CONTINUITY OF THE OSCILLATOR-STRENGTH DENSITY ACROSS THE IONISATION THRESHOLD
Office hours on the lithium 2s → np series

LECTURER: We use atomic units: energies in hartree (Eh), lengths in bohr (a0). One outer electron moves in a fixed central potential that becomes −Zc/r outside the core. E = 0 is the ionisation threshold. Radial functions u(r) obey −u″/2 + V u = E u, where V includes the centrifugal term. Bound levels are written E = −Zc²/(2ν²), with ν = n − μ(E), where μ is the quantum defect.

STUDENT: A line has an oscillator strength f_n, a pure number. The continuum has df/dE, a number per energy. They cannot lie on one curve.

LECTURER: They can, once f_n is multiplied by the number of levels per unit energy. That is where we start.

PROBLEM 1. Treat n as a continuous variable and find dn/dE along the series.

STUDENT: From E = −Zc²/(2ν²) I get dE/dν = Zc²/ν³. So dn/dE = ν³/Zc².

LECTURER: That is dν/dE. Which equation links ν to n?

STUDENT: n = ν + μ(E). The defect depends on energy too, so

  dn/dE = ν³/Zc² + dμ/dE.

LECTURER: Good. The sign of the second term follows from the convention ν = n − μ.

PROBLEM 2. A continuum function is energy-normalised if u → √(2/(πk)) sin(phase) at large r, with k = √(2E). Continue it smoothly to a bound level. What is ∫u² dr there?

STUDENT: Surely 1. It is a bound state.

LECTURER: The amplitude was fixed above threshold, so we have to compute the integral. Take as known the Coulomb pair f, g of quantum defect theory. At fixed r both are smooth in E through threshold, and f g′ − f′ g = 2/π. Outside the core

  u = f cos πμ − g sin πμ.

Below threshold put κ = Zc/ν. At large r the pair gives

  u → (πκ)^(−1/2) [G sin π(ν − l + μ) − D cos π(ν − l + μ)].

G grows as r^(−ν) e^(κr), D decays as r^ν e^(−κr), and their constants are chosen so that G D′ − G′ D → −2κ.

STUDENT: A bound state has no growing part, so ν + μ is an integer. That returns ν = n − μ. But it doesn't give the norm.

LECTURER: Differentiate the radial equation with respect to E and call w = ∂u/∂E. Then −w″/2 + V w = E w + u. Multiply this by u, multiply the original equation by w, and subtract.

STUDENT: I get u² = −(u w″ − w u″)/2. The bracket is the derivative of u w′ − w u′, so

  ∫₀^R u² dr = ½ [u′w − u w′] at r = R,

because u and w obey the same boundary condition at the inner end, which removes that term.

LECTURER: Now let R grow, at a bound energy. Write c = cos π(ν − l + μ) = ±1.

STUDENT: Then u → −c D/√(πκ). In w the growing part comes from differentiating the sine: w → c π (dν/dE + dμ/dE) G/√(πκ). The other terms of w decay, and their products with u vanish. With D′G − D G′ = −2κ,

  ∫₀^∞ u² dr = dν/dE + dμ/dE = dn/dE.

LECTURER: So the unit-normalised function is

  u_n = u_E / √(dn/dE).

PROBLEM 3. Test the dμ/dE term. Take Zc = 1, l = 1, and let a hard wall at r = 6 a0 exclude the electron from smaller r. Verify the norm at ν = 3.

STUDENT: Why 6?

LECTURER: Because the hydrogen 3p function has its node there, so it already satisfies the wall condition. For l = 1 and E < 0 the regular function is

  f = (2/3) √(1 + 2E) r² e^(−r/ν) M(2 − ν, 4, 2r/ν),

with M Kummer's function. Its prefactor gives the hydrogen p levels the norm n³. At ν = 3 it becomes

  f = C r² e^(−r/3) (1 − r/6), C² = (4/9)(1 − 1/9).

STUDENT: The wall demands f cos πμ = g sin πμ at r = 6 for every E, so tan πμ = f/g. At ν = 3 f vanishes there, which gives π dμ/dE = (∂f/∂E)/g.

LECTURER: And g at the wall?

STUDENT: From f g′ − f′ g = 2/π with f = 0, g = −2/(π f′). Hence

  dμ/dE = −½ f′ (∂f/∂E) at r = 6.

LECTURER: Here f′ = −6C e^(−2), and ∂f/∂E = 36 C · 3³ · d/dν [e^(−6/ν) M(2 − ν, 4, 12/ν)]. Taking the ν-derivative from values at 3 ± 0.001 gives dμ/dE = −2.99 per Eh.

STUDENT: Then Problem 2 predicts a norm of 3³ + dμ/dE = 24.01. The direct integral of f² from 6 to ∞ is 24.01. Without the defect term I would have been wrong.

PROBLEM 4. Join the line strengths to df/dE, and find the photoionisation cross-section.

LECTURER: Start from an s state with unit-normalised radial function P. Let ω be the photon energy. For light polarised along z, f = 2ω|z|², and the s → p angular factor gives |z|² = R²/3, with R = ∫P r u dr. What changes when u is energy-normalised?

STUDENT: Above threshold I get a density:

  df/dE = (2/3) ω R_E², R_E = ∫P r u_E dr.

Below threshold, u_n = u_E/√(dn/dE), so f_n = (2/3) ω R_E²/(dn/dE). Rearranged,

  f_n (ν³/Zc² + dμ/dE) = (2/3) ω R_E².

Both sides of threshold have the same right-hand side. But the Rydberg states become infinitely large. Why should R_E stay smooth?

LECTURER: What multiplies them in the integral?

STUDENT: P, which decays as e^(−κᵢr) with κᵢ > 0. Near threshold u_E grows no faster than e^(κr) with κ < κᵢ, so the integral converges.

LECTURER: The convergence is uniform near E = 0. At each r the function u_E is smooth in E, because the pair f, g is smooth and the fixed core potential gives a smooth μ(E). Therefore R_E is smooth, and so is the density.

STUDENT: And the cross-section? A rate into a continuum needs the golden rule.

LECTURER: Let the field be F cos ωt. The absorbing part of the coupling is Fz/2, so the rate is 2π F²|z|²/4. The photon flux is cF²/(8πω), with c = 1/α in atomic units.

STUDENT: Dividing, σ = 4π²α ω|z|². With df/dE = 2ω|z|²,

  σ = 2π²α df/dE,

in a0² when df/dE is per Eh. The density has a finite limit at threshold, so σ has one too.

PROBLEM 5. Build the functions for a lithium model on both sides of threshold.

LECTURER: Take Zc = 1 and V = −1/r + λ(λ + 1)/(2r²) at all r, with λ = l − μ_l. The defects are assumed model parameters: μ_s = 0.4 and μ_p = 0.05. They do not depend on energy.

STUDENT: That is a 1/r² tail, not a pure Coulomb tail. Does Problem 2 survive?

LECTURER: We check the norm directly instead. Choose the solution that starts as r^(λ+1). For bound states Kummer's series terminates, which gives ν = n − μ_l. For 2s, with ν_s = 2 − μ_s,

  P = N r^(ν_s−1) [1 − r/(ν_s(ν_s − 1))] e^(−r/ν_s),
  N² = (2/ν_s)^(2ν_s−1) (2ν_s − 2)/[2ν_s Γ(2ν_s − 2)].

From here on λ = 1 − μ_p, for the p series. Below threshold

  u_E = C r^(λ+1) e^(−r/ν) M(λ + 1 − ν, 2λ + 2, 2r/ν),
  C² = 2^(2λ+2) Q/Γ(2λ + 2)²,
  Q = ν^(−2λ−1) Γ(ν + λ + 1)/Γ(ν − λ).

At a level this has norm ν³, which is dn/dE for constant μ.

STUDENT: Above threshold ν becomes imaginary.

LECTURER: Put ν = −i/k in the exponential and in Kummer's function. The product stays real. Matching its large-r amplitude to √(2/(πk)) gives the same C² with

  Q = k^(2λ+1) e^(π/k) |Γ(λ + 1 + i/k)|²/(2π).

STUDENT: Those two Q's look unrelated. There could be a jump.

LECTURER: Use Stirling's expansion. Both give

  Q = 1 + λ(λ + 1)(2λ + 1) E/3 + terms of order E².

The remaining factor of u_E is a power series in r whose coefficients are polynomials in E. So value and slope join at threshold.

STUDENT: And at E = 0 itself?

LECTURER: The series becomes a Bessel function:

  u₀ = √(2r) J_(2λ+1)(√(8r)).

Put q = ν_s + λ + 2 and integrate the series term by term:

  R₀ = N 2^(λ+1)/Γ(2λ + 2) × { Γ(q) ν_s^q M(q, 2λ + 2, −2ν_s)
    − Γ(q + 1) ν_s^(q+1) M(q + 1, 2λ + 2, −2ν_s)/[ν_s(ν_s − 1)] }.

PROBLEM 6. Apply the result to 2s → np in this lithium model. Show that lines and continuum meet, and give the threshold cross-section.

STUDENT: The photon energy is ω = 1/(2ν_s²) + E. Since dμ/dE = 0, I multiply each f_n by ν³. Near threshold I take the level n = 20 and the continuum point at the opposite energy, k = 1/ν. For that point I expand Kummer's function and integrate term by term, which sums to Gauss's hypergeometric functions.

Final state | E (Eh) | f_n | density (1/Eh)
2p | −0.131 | 0.749 | 5.55
3p | −0.0575 | 0.00834 | 0.214
4p | −0.0320 | 0.00592 | 0.365
n = 20 | −0.00126 | 5.67 × 10⁻⁵ | 0.4501
threshold | 0 | – | 0.4519
continuum | 0.00126 | – | 0.4536

The last three rows do meet. But the first density is far above the second. You promised me one smooth curve.

LECTURER: Look at the amplitude R_E before it is squared.

STUDENT: It is −11.4 for 2p and 1.53 for 3p. The sign changes.

LECTURER: R_E is continuous between those energies, because ν > ν_s keeps the integral convergent. What follows?

STUDENT: It passes through zero, so the density falls to zero between 2p and 3p and then rises again. The tabulated density increases from 3p to 4p, and from 4p to threshold. The curve is smooth, but I shouldn't draw a straight line from 2p to 3p.

LECTURER: Now test the join. Suppose the slope had a kink at E = 0. The mean of two densities at opposite energies would then miss the threshold value in first order in |E|.

STUDENT: The mean is 0.4519 per Eh, and the threshold value is 0.4519 per Eh. They agree to within one part in a thousand.

The line density and the continuum density close in on the threshold value from opposite sides as n grows. They are plotted at opposite energies, E = ∓1/(2ν²) with ν = n − μ_p, for the lithium model with μ_s = 0.4 and μ_p = 0.05 held fixed.

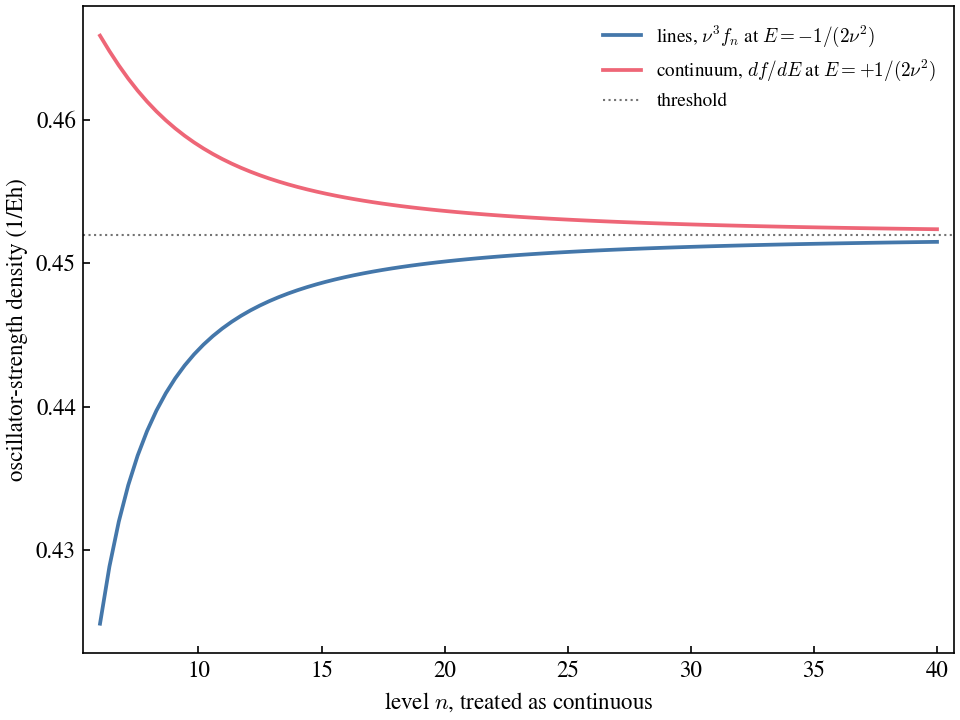

LECTURER: Finish with the cross-section.

STUDENT: With R₀ = 1.86,

  df/dE at threshold = (2/3) · R₀²/(2ν_s²) = 0.452 per Eh,
  σ = 2π²α df/dE = 0.0651 a0² = 1.82 × 10⁻¹⁸ cm².

That is the threshold cross-section of the model with the assumed defects. The lines determine it as well: it is 2π²α a0² times the limit of ν³ f_n, with f_n tending to zero while the product stays finite.

LECTURER: And if μ varied with energy?

STUDENT: I would multiply by ν³ + dμ/dE instead. The limit would be the same, because dμ/dE stays finite while ν³ grows. At finite n the extra term would be needed to put each line on the curve.